# The Pfaffian as the general antisymmetrised pair function

## 1. Premises and conventions

- There are $N$ electrons with coordinates $q_i=(\mathbf r_i,\sigma_i)$, $\sigma_i\in\{\uparrow,\downarrow\}$. The spin functions are $\alpha$ (up) and $\beta$ (down). Wavefunctions are not normalised.
- All pairs occupy the same pair spin orbital $f(q,q')$. For odd $N$ the remaining electron occupies a spin orbital $\chi(q)$.
- Functions and matrices may be complex. The superscript $T$ means transposition without conjugation. A matrix is skew if $A^T=-A$.
- The antisymmetriser carries no prefactor:

$$\mathcal A\,G(q_1,\dots,q_N)=\sum_{P\in S_N}\operatorname{sgn}(P)\,G(q_{P(1)},\dots,q_{P(N)}).$$

The trial function is defined, for $N=2m$ and $N=2m+1$ respectively, by

$$\Psi=\frac{1}{2^m m!}\,\mathcal A\big[f(q_1,q_2)\cdots f(q_{2m-1},q_{2m})\big],\tag{1}$$

$$\Psi=\frac{1}{2^m m!}\,\mathcal A\big[f(q_1,q_2)\cdots f(q_{2m-1},q_{2m})\,\chi(q_N)\big].\tag{2}$$

A symmetric part of any factor $f$ drops out: two permutations that differ by an exchange within that pair give it equal values and opposite signs. Hence we take $f(q,q')=-f(q',q)$ without loss of generality.

## 2. The Pfaffian

For a skew matrix $A$ of order $2m$ define

$$\operatorname{pf}A=\frac{1}{2^m m!}\sum_{P\in S_{2m}}\operatorname{sgn}(P)\prod_{k=1}^{m}A_{P(2k-1),P(2k)},\tag{3}$$

and give the empty matrix the Pfaffian 1.

**Sum over pairings.** Exchanging the two indices of one pair reverses both $\operatorname{sgn}(P)$ and the matrix element. Exchanging two whole pairs is an even permutation and leaves the product unchanged. So each division of $\{1,\dots,2m\}$ into pairs occurs $2^m m!$ times with the same value, and the prefactor cancels this multiplicity. The Pfaffian is a signed sum over $(2m)!/(2^m m!)=(2m-1)!!$ pairings. For order 2 it is $A_{12}$, and for order 4

$$\operatorname{pf}A=A_{12}A_{34}-A_{13}A_{24}+A_{14}A_{23}.$$

**Expansion along the last column.** In each pairing write the pair containing $2m$ last, as $(j,2m)$. Moving $j$ to position $2m-1$ takes $2m-1-j$ adjacent exchanges, which gives the sign $(-1)^{j+1}$. The other indices run over all their pairings. Therefore

$$\operatorname{pf}A=\sum_{j=1}^{2m-1}(-1)^{j+1}A_{j,2m}\,\operatorname{pf}A^{(j,2m)},\tag{4}$$

where the superscript lists the rows and columns removed.

**Direct sums.** Let $A_1$ and $A_2$ be skew and of even order. In the block-diagonal matrix $A_1\oplus A_2$, a pairing that links the two blocks contains a zero factor. Every other pairing splits into one pairing of each block, and the signs multiply:

$$\operatorname{pf}(A_1\oplus A_2)=\operatorname{pf}A_1\,\operatorname{pf}A_2.\tag{5}$$

## 3. Antisymmetrising the pair product

Define the skew $N\times N$ matrix $F_{ij}=f(q_i,q_j)$.

**Even $N$.** Writing out $\mathcal A$ in (1) gives the sum (3) term by term:

$$\Psi=\operatorname{pf}F.\tag{6}$$

**Odd $N$.** Group the permutations in (2) by the electron $j=P(N)$ that occupies $\chi$. Moving $j$ to the last place gives the sign $(-1)^{N-j}=(-1)^{j+1}$. The sum over the orderings of the other $2m$ electrons, with the prefactor, is a Pfaffian by (3):

$$\Psi=\sum_{j=1}^{N}(-1)^{j+1}\chi(q_j)\,\operatorname{pf}F^{(j)}.$$

This is the expansion (4) of a matrix of order $N+1$ whose last column holds the values $\chi_j=\chi(q_j)$:

$$\Psi=\operatorname{pf}\begin{pmatrix}F&\boldsymbol\chi\\-\boldsymbol\chi^T&0\end{pmatrix}.\tag{7}$$

## 4. Spin blocks

The four products of $\alpha$ and $\beta$ span the spin space of two electrons. With primes on the spin functions of the second electron, the general antisymmetric pair spin orbital is

$$f=\xi^{\uparrow\uparrow}(\mathbf r,\mathbf r')\,\alpha\alpha'+\xi^{\downarrow\downarrow}(\mathbf r,\mathbf r')\,\beta\beta'+\Phi(\mathbf r,\mathbf r')\,\alpha\beta'-\Phi(\mathbf r',\mathbf r)\,\beta\alpha'.$$

Antisymmetry of $f$ makes both $\xi$ antisymmetric in $\mathbf r,\mathbf r'$ and fixes the coefficient of $\beta\alpha'$. It puts no condition on $\Phi$. Split $\Phi=\Phi_s+\Phi_a$ into symmetric and antisymmetric parts. The last two terms become

$$\Phi_s\,(\alpha\beta'-\beta\alpha')+\Phi_a\,(\alpha\beta'+\beta\alpha').$$

Thus $\Phi_s$ is the singlet amplitude, and $\xi^{\uparrow\uparrow}$, $\Phi_a$, $\xi^{\downarrow\downarrow}$ are the triplet amplitudes with spin projection $+1$, $0$, $-1$. Likewise $\chi=\chi^\uparrow\alpha+\chi^\downarrow\beta$.

Project $\Psi$ on fixed numbers $N_\uparrow$ and $N_\downarrow$, so that $S_z=(N_\uparrow-N_\downarrow)/2$ in units of $\hbar$. Any two spin assignments with these numbers differ by a relabelling of electrons. They contribute equally to the norm and to the expectation value of a spin-free operator that is symmetric in the electrons, because the permutation sign enters twice. One assignment therefore suffices: the first $N_\uparrow$ electrons up, the others down.

Inserting these spins in (7) gives the main result:

$$\boxed{\Psi=\operatorname{pf}\begin{pmatrix}\boldsymbol\xi^{\uparrow\uparrow}&\boldsymbol\Phi&\boldsymbol\chi^\uparrow\\-\boldsymbol\Phi^T&\boldsymbol\xi^{\downarrow\downarrow}&\boldsymbol\chi^\downarrow\\-\boldsymbol\chi^{\uparrow T}&-\boldsymbol\chi^{\downarrow T}&0\end{pmatrix}}\tag{8}$$

Bold symbols hold the functions evaluated at the electron positions. The blocks $\boldsymbol\xi^{\uparrow\uparrow}$ and $\boldsymbol\xi^{\downarrow\downarrow}$ are skew, of orders $N_\uparrow$ and $N_\downarrow$. The block $\boldsymbol\Phi$ has a row for each up electron and a column for each down electron. For even $N$ the last row and column are absent, by (6).

No condition was placed on the spatial functions beyond antisymmetry of $f$. So (8) covers every function of the form (1) or (2), with one common pair spin orbital, at fixed $S_z$.

## 5. Congruence: $\operatorname{pf}(BAB^T)=\det B\,\operatorname{pf}A$

Let $A$ be skew of order $L$, and let $B$ be any $2m\times L$ matrix. Then $BAB^T$ is skew of order $2m$, with elements $\sum_{a,b}B_{ia}A_{ab}B_{jb}$.

**Step 1.** Insert these elements in (3) and do the sum over $P$ first:

$$\operatorname{pf}(BAB^T)=\frac{1}{2^m m!}\sum_{a_1,\dots,a_{2m}}\Big[\sum_P\operatorname{sgn}(P)\prod_{l=1}^{2m}B_{P(l),a_l}\Big]\prod_{k=1}^{m}A_{a_{2k-1},a_{2k}}.$$

**Step 2.** By the Leibniz formula the bracket is the determinant of the columns $a_1,\dots,a_{2m}$ of $B$. It vanishes if two of these indices coincide.

**Step 3.** Distinct indices form a set $S=\{s_1<\dots<s_{2m}\}$, with $a_l=s_{Q(l)}$ for one permutation $Q$. The bracket equals $\operatorname{sgn}(Q)\det B_S$, where $B_S$ holds the columns $S$ in increasing order.

**Step 4.** The sum over $Q$, with the prefactor, is the Pfaffian of the submatrix $A_S$ with rows and columns $S$. Hence

$$\operatorname{pf}(BAB^T)=\sum_{|S|=2m}\det B_S\,\operatorname{pf}A_S.\tag{9}$$

For square $B$ the sum has a single term:

$$\boxed{\operatorname{pf}(BAB^T)=\det B\,\operatorname{pf}A}\tag{10}$$

The proof did not require $B$ to be invertible.

If $B$ is the permutation matrix that exchanges two indices, $\det B=-1$. Exchanging two rows together with the corresponding columns therefore reverses the sign of the Pfaffian. In (8) this is the antisymmetry under exchange of two electrons of equal spin.

## 6. The square: $(\operatorname{pf}A)^2=\det A$

Use induction on $m$. For order 2, $\det A=A_{12}^2$.

For order $2m$, both sides vanish if the first row is zero. Otherwise an exchange of indices brings a nonzero element to position $(1,2)$, and changes neither $(\operatorname{pf}A)^2$ nor $\det A$. Partition

$$A=\begin{pmatrix}E&W\\-W^T&Z\end{pmatrix},\qquad E=A_{12}\begin{pmatrix}0&1\\-1&0\end{pmatrix},$$

and choose

$$B=\begin{pmatrix}I&0\\W^TE^{-1}&I\end{pmatrix},\qquad B^T=\begin{pmatrix}I&-E^{-1}W\\0&I\end{pmatrix}.$$

The form of $B^T$ follows because $E^{-1}$ is skew. Multiplying by $B$ on the left clears the lower left block, and multiplying by $B^T$ on the right clears the upper right block:

$$BAB^T=E\oplus\tilde A,\qquad \tilde A=Z+W^TE^{-1}W.$$

The matrix $\tilde A$ is skew of order $2m-2$, with elements

$$\tilde A_{ij}=A_{ij}-\frac{A_{1i}A_{2j}-A_{1j}A_{2i}}{A_{12}},\qquad i,j\ge3.\tag{11}$$

Since $\det B=1$, equations (10) and (5) and the product rule for determinants give

$$\operatorname{pf}A=A_{12}\operatorname{pf}\tilde A,\qquad \det A=A_{12}^2\det\tilde A.\tag{12}$$

By the induction hypothesis $(\operatorname{pf}\tilde A)^2=\det\tilde A$. Therefore

$$\boxed{(\operatorname{pf}A)^2=\det A}\tag{13}$$

Equation (13) fixes $\Psi$ up to a sign. Repeated use of (11) and (12) gives the sign too: the Pfaffian is the product of the pivots, with a factor $-1$ for each exchange. There are $m$ stages of $O(m^2)$ operations each, so the sum over $(2m-1)!!$ pairings costs $O(m^3)$ operations.

## 7. Special cases

### Antisymmetrised geminal power

Set $\xi^{\uparrow\uparrow}=\xi^{\downarrow\downarrow}=0$ and take $N$ even. A nonzero pairing must then join each up electron to a down electron, so $\Psi=0$ unless $N_\uparrow=N_\downarrow=n$. In that case

$$\begin{pmatrix}0&\boldsymbol\Phi\\-\boldsymbol\Phi^T&0\end{pmatrix}=(\boldsymbol\Phi\oplus I)\,K\,(\boldsymbol\Phi\oplus I)^T,\qquad K=\begin{pmatrix}0&I\\-I&0\end{pmatrix}.$$

The matrix $K$ has one nonzero pairing, given by the sequence $(1,n+1,2,n+2,\dots,n,2n)$. The entry $n+k$ precedes the $n-k$ smaller entries $k+1,\dots,n$. The number of inversions is $\sum_{k=1}^n(n-k)=n(n-1)/2$. With (10),

$$\boxed{\operatorname{pf}\begin{pmatrix}0&\boldsymbol\Phi\\-\boldsymbol\Phi^T&0\end{pmatrix}=(-1)^{n(n-1)/2}\det\boldsymbol\Phi}\tag{14}$$

This holds for any $\Phi$. If the triplet part $\Phi_a$ vanishes too, all pairs are singlets, and (14) is the antisymmetrised geminal power (AGP).

For $N_\uparrow=n+1$ and $N_\downarrow=n$, still with both $\xi$ zero, the border index must pair with an up electron. Then $\chi^\downarrow$ does not contribute and may be set to zero. The matrix in (8) takes the form (14) with the square block $(\boldsymbol\Phi,\boldsymbol\chi^\uparrow)$ of order $n+1$:

$$\Psi=(-1)^{n(n+1)/2}\det(\boldsymbol\Phi,\boldsymbol\chi^\uparrow).$$

This is the AGP with one unpaired orbital.

### Slater determinant

In (14) take a pair function with $n$ terms, $\Phi(\mathbf r,\mathbf r')=\sum_{a=1}^n\varphi_a^\uparrow(\mathbf r)\varphi_a^\downarrow(\mathbf r')$. Let $M^\sigma_{ia}$ be orbital $\varphi^\sigma_a$ at the $i$th electron of spin $\sigma$. Then $\boldsymbol\Phi=M^\uparrow M^{\downarrow T}$, and

$$\Psi=(-1)^{n(n-1)/2}\det M^\uparrow\,\det M^\downarrow.$$

Up to a constant sign, this is the Slater determinant at fixed spin assignment.

### Expansion in determinants

For even $N$, expand $f$ in $L$ spin orbitals with a skew coefficient matrix $C$:

$$f(q,q')=\sum_{a,b=1}^{L}C_{ab}\,\phi_a(q)\phi_b(q').$$

With $M_{ia}=\phi_a(q_i)$ we have $F=MCM^T$, and (9) gives

$$\Psi=\sum_{|S|=N}\operatorname{pf}C_S\,\det M_S.\tag{15}$$

The Pfaffian is thus a sum of Slater determinants whose coefficients are Pfaffians of submatrices of $C$.

Now take $L=N$ and $C=J$, the direct sum of $2\times2$ skew blocks with upper element 1. By (5), $\operatorname{pf}J=1$, so $\Psi=\det M$. For odd $N$, pair the first $N-1$ orbitals in this way and set $\chi=\phi_N$. The matrix in (7) is then $(M\oplus1)J(M\oplus1)^T$, with $J$ of order $N+1$, and (10) again gives $\det M$. Every Slater determinant, of any spin polarisation, is therefore a special case of (8).

## 8. Ratio for a one-electron move

Let $A$ be the matrix in (8) at a configuration with $\Psi\ne0$. By (13), $A$ is invertible. Moving electron $i$ changes row and column $i$ and leaves the rest unchanged. Call the new row $b^T$, with $b_i=0$.

Put $w^T=b^TA^{-1}$, and let $B$ be the identity with row $i$ replaced by $w^T$. For $j\neq i$,

$$(BAB^T)_{ij}=(w^TA)_j=b_j.$$

Elements with neither index equal to $i$ are unchanged, and $BAB^T$ is skew. So $BAB^T$ is the new matrix. Expansion along column $i$ gives $\det B=w_i$, and (10) yields

$$\frac{\Psi_{\rm new}}{\Psi}=\sum_j b_j\,(A^{-1})_{ji}.\tag{16}$$

Given $A^{-1}$, the ratio costs $O(N)$ operations. Its squared modulus is the ratio of the densities $|\Psi|^2$ sampled in variational Monte Carlo. For real $\Psi$, its sign shows whether the move ends in a region of opposite sign.

## 9. Illustration: a model of the π electrons of O₂

### Model

Use atomic units. The model keeps six π electrons, with $N_\uparrow=4$ and $N_\downarrow=2$ assumed, and omits all other electrons. The nuclei lie at $\pm\mathbf R$, with $\mathbf R=(0,0,d/2)$. Assume a separation $d$ = 2.3 bohr and a Gaussian exponent $\zeta$ = 0.6 bohr⁻². All numbers below belong to this model.

Define

$$h_\pm(\mathbf r)=c_\pm\big(e^{-\zeta|\mathbf r-\mathbf R|^2}\pm e^{-\zeta|\mathbf r+\mathbf R|^2}\big).$$

The $\pi_u$ orbitals are $u_x=xh_+$ and $u_y=yh_+$. The $\pi_g$ orbitals are $g_x=xh_-$ and $g_y=yh_-$. The four are mutually orthogonal by their parities in $x$, $y$ and $z$. Gaussian integration normalises them with

$$c_\pm^{-2}=\frac{1\pm s}{2\zeta}\Big(\frac{\pi}{2\zeta}\Big)^{3/2},\qquad s=e^{-\zeta d^2/2},$$

where the overlap is $s$ = 0.205.

Since $N$ is even and $N_\uparrow\ne N_\downarrow$, Section 7 shows that $\Psi$ vanishes without an equal-spin block. With primes marking evaluation at $\mathbf r'$, choose

$$\Phi=u_xu_x'+u_yu_y'+\lambda\,(g_xg_x'+g_yg_y'),$$

$$\xi^{\uparrow\uparrow}=g_xg_y'-g_yg_x'+\tau\,(u_xu_y'-u_yu_x'),\qquad \xi^{\downarrow\downarrow}=0.$$

The assumed amplitudes are $\lambda$ = −0.5 and $\tau$ = −0.8.

### Determinant content

Number the spin orbitals $u_x,u_y,g_x,g_y$ as 1 to 4 for spin up and 5 to 8 for spin down. The nonzero elements of $C$ above the diagonal are

$$C_{12}=\tau,\quad C_{34}=1,\quad C_{15}=C_{26}=1,\quad C_{37}=C_{48}=\lambda.$$

In (15), a nonzero $\det M_S$ needs all four up orbitals and two down orbitals. Each down orbital must pair with its up partner. The two remaining up orbitals must pair with each other, so they are $\{1,2\}$ or $\{3,4\}$. Two sets survive:

- $S=\{1,2,3,4,5,6\}$. The pairing $(1,5)(2,6)(3,4)$ has five inversions, so $\operatorname{pf}C_S=-1$.
- $S=\{1,2,3,4,7,8\}$. The pairing $(1,2)(3,7)(4,8)$ has one inversion, so $\operatorname{pf}C_S=-\tau\lambda^2$.

Therefore

$$\Psi=-D_\uparrow\,(D_u+\tau\lambda^2D_g).\tag{17}$$

Here $D_\uparrow$ is the determinant of $u_x,u_y,g_x,g_y$ at electrons 1 to 4. The determinants $D_u$ of $u_x,u_y$ and $D_g$ of $g_x,g_y$ are taken at electrons 5 and 6.

The two terms are the configurations $\pi_u^4\pi_g^2$ and $\pi_u^2\pi_g^4$. They are orthogonal and have equal norms, so the second has the weight $\tau^2\lambda^4/(1+\tau^2\lambda^4)$ = 0.0385. All four up orbitals are filled in both terms, so the spin-raising operator annihilates the state. With $S_z=1$, it is a pure triplet.

Since $h_-/h_+=(c_-/c_+)\tanh(\zeta dz)$, equation (17) factorises:

$$\Psi=-D_\uparrow D_u\,\big[1+\kappa\tanh(\zeta dz_5)\tanh(\zeta dz_6)\big],\qquad \kappa=\tau\lambda^2\,\frac{1+s}{1-s}.\tag{18}$$

The assumed parameters give $\kappa$ = −0.303.

### Evaluation at one configuration

Take these positions, in bohr:

| Electron | Spin | $x$ | $y$ | $z$ |
|---|---|---|---|---|
| 1 | ↑ | 0.8 | 0.1 | 1.0 |
| 2 | ↑ | -0.2 | 0.9 | 1.3 |
| 3 | ↑ | 0.7 | -0.4 | -1.1 |
| 4 | ↑ | 0.3 | 0.8 | -0.9 |
| 5 | ↓ | -0.7 | 0.3 | 1.2 |
| 6 | ↓ | -0.3 | -0.8 | -1.0 |

The matrix $A$ of (8) has order 6 and no border. Its nonzero blocks follow from

$$\boldsymbol\xi^{\uparrow\uparrow}=\begin{pmatrix}0& 0.0348 & 0.0929 & -0.1323 \\ -0.0348 &0& 0.1173 & 0.0834 \\ -0.0929 & -0.1173 &0& 0.0278 \\ 0.1323 & -0.0834 & -0.0278 &0\end{pmatrix},$$

$$\boldsymbol\Phi^T=\begin{pmatrix} -0.0246 & 0.0143 & -0.1218 & 0.0055 \\ -0.0574 & -0.1044 & 0.0049 & -0.0341 \end{pmatrix}.$$

Three routes give $\Psi$, each with unrounded entries:

1. The sum (3) over the 15 pairings gives −0.002631.
2. Elimination (12), with $A_{12}$ = 0.03478 and $\operatorname{pf}\tilde A$ = −0.07563, gives −0.002631.
3. The expansion (17), with $D_\uparrow$ = 0.02787, $D_u$ = 0.07562 and $D_g$ = −0.09379, gives −0.002631.

The determinant is $\det A$ = 6.920 × 10⁻⁶, equal to $\Psi^2$ as (13) requires.

Now reflect electron 6 through the midplane, $z_6\to-z_6$. The update formula (16) gives $\Psi_{\rm new}/\Psi$ = 0.603. In (18), $D_\uparrow$ and $D_u$ are unchanged, and the bracket falls from 1.25 to 0.752, which is the same ratio.

Because $-1<\kappa<0$, the bracket in (18) is positive at every configuration. The Pfaffian of this model therefore has the same nodes as the single determinant $-D_\uparrow D_u$. Relative to that determinant, it raises the amplitude when the two down electrons lie on opposite sides of the midplane and lowers it when they lie on the same side.

The plot below shows this relative amplitude, the bracket in (18), against $z_6$ for $z_5$ = 1.2, 0.4 and -1.2 bohr, with $\kappa$ = −0.303 and the assumed $\zeta$ and $d$. Each curve passes through 1 at the midplane and levels off between $1+\kappa$ = 0.697 and $1-\kappa$ = 1.30, so none reaches zero. The vertical lines mark the reflection of electron 6, which takes the curve for $z_5$ = 1.2 bohr from 1.25 to 0.752.

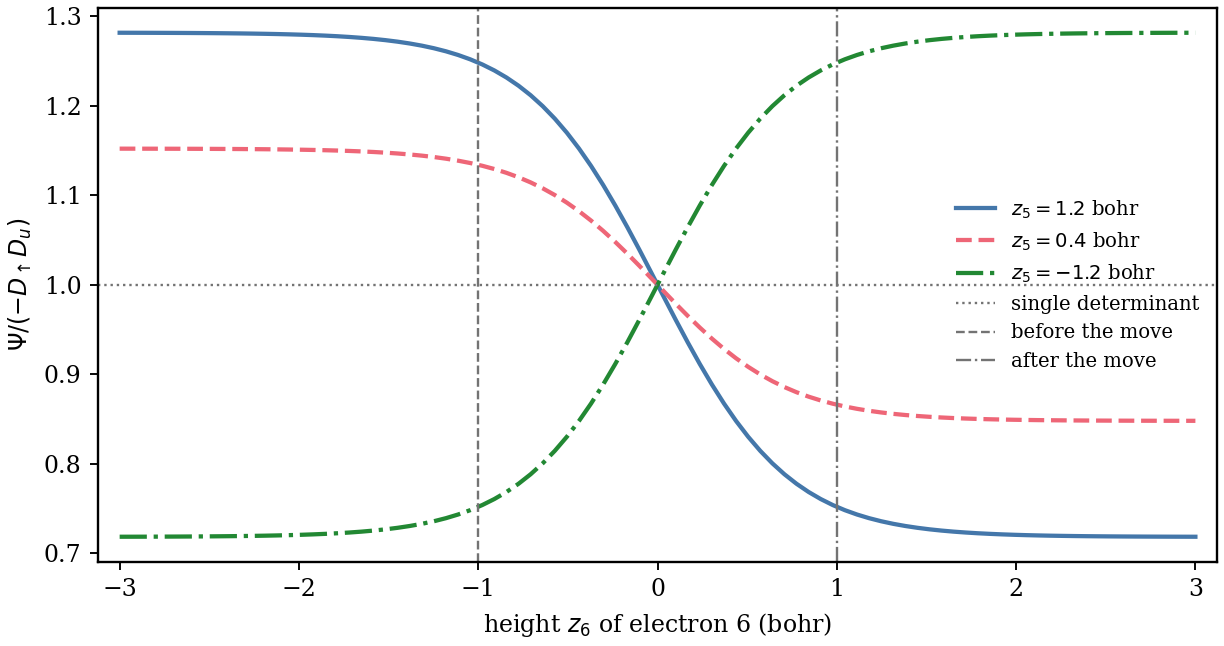

